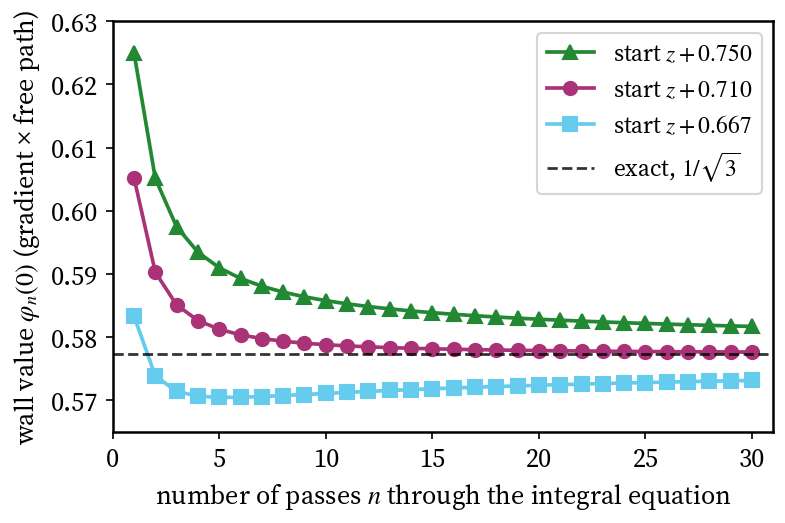

**Figure 1.** Temperature deviation $\varphi_n(0)$ at a black contact after $n$ passes through the transport integral equation, for a half-space of phonons with a single free path and isotropic scattering. Depth $z$ is in free paths. Each start is a straight profile $z+\ell$; the magenta one uses the exact extrapolation length, $\ell=z_0=0.7104$. Dashed line: exact wall value. Lines between markers guide the eye.

A stationary iterate is not necessarily a converged one. The light-blue sequence, started from the common estimate $\ell=2/3$, crosses the exact wall value between the first and second passes, then flattens near $n=5$–6. There, successive values agree to about $10^{-4}$, yet the error is 0.007. A stopping test based on the change per pass could therefore accept the wrong answer just before the curve turns back upwards.

The spacing between the curves explains the stall. Each pass averages the profile over one more phonon flight, and flights that reach the black contact contribute nothing. A constant error in $\ell$ therefore survives at the wall in proportion to the probability of remaining inside for $n$ flights, which approaches $1/\sqrt{\pi n}$. Accordingly, the green–blue gap halves from about 0.020 at $n=5$ to 0.010 at $n=20$. The magenta start has the correct far profile and only a localized error near the wall; its excess falls much faster, asymptotically as $n^{-3/2}$. In the light-blue sequence this positive, short-lived error initially masks the negative, persistent offset, producing the minimum.

The cost of the wrong offset is large. The magenta sequence comes within 0.001 of the exact value by $n=13$. For the light-blue start, the offset error alone requires

$$n\approx\frac{1}{\pi}\left(\frac{0.7104-0.6667}{0.001}\right)^2\approx 6\times10^2$$

passes. Correcting the far profile before iterating is thus more effective than adding passes.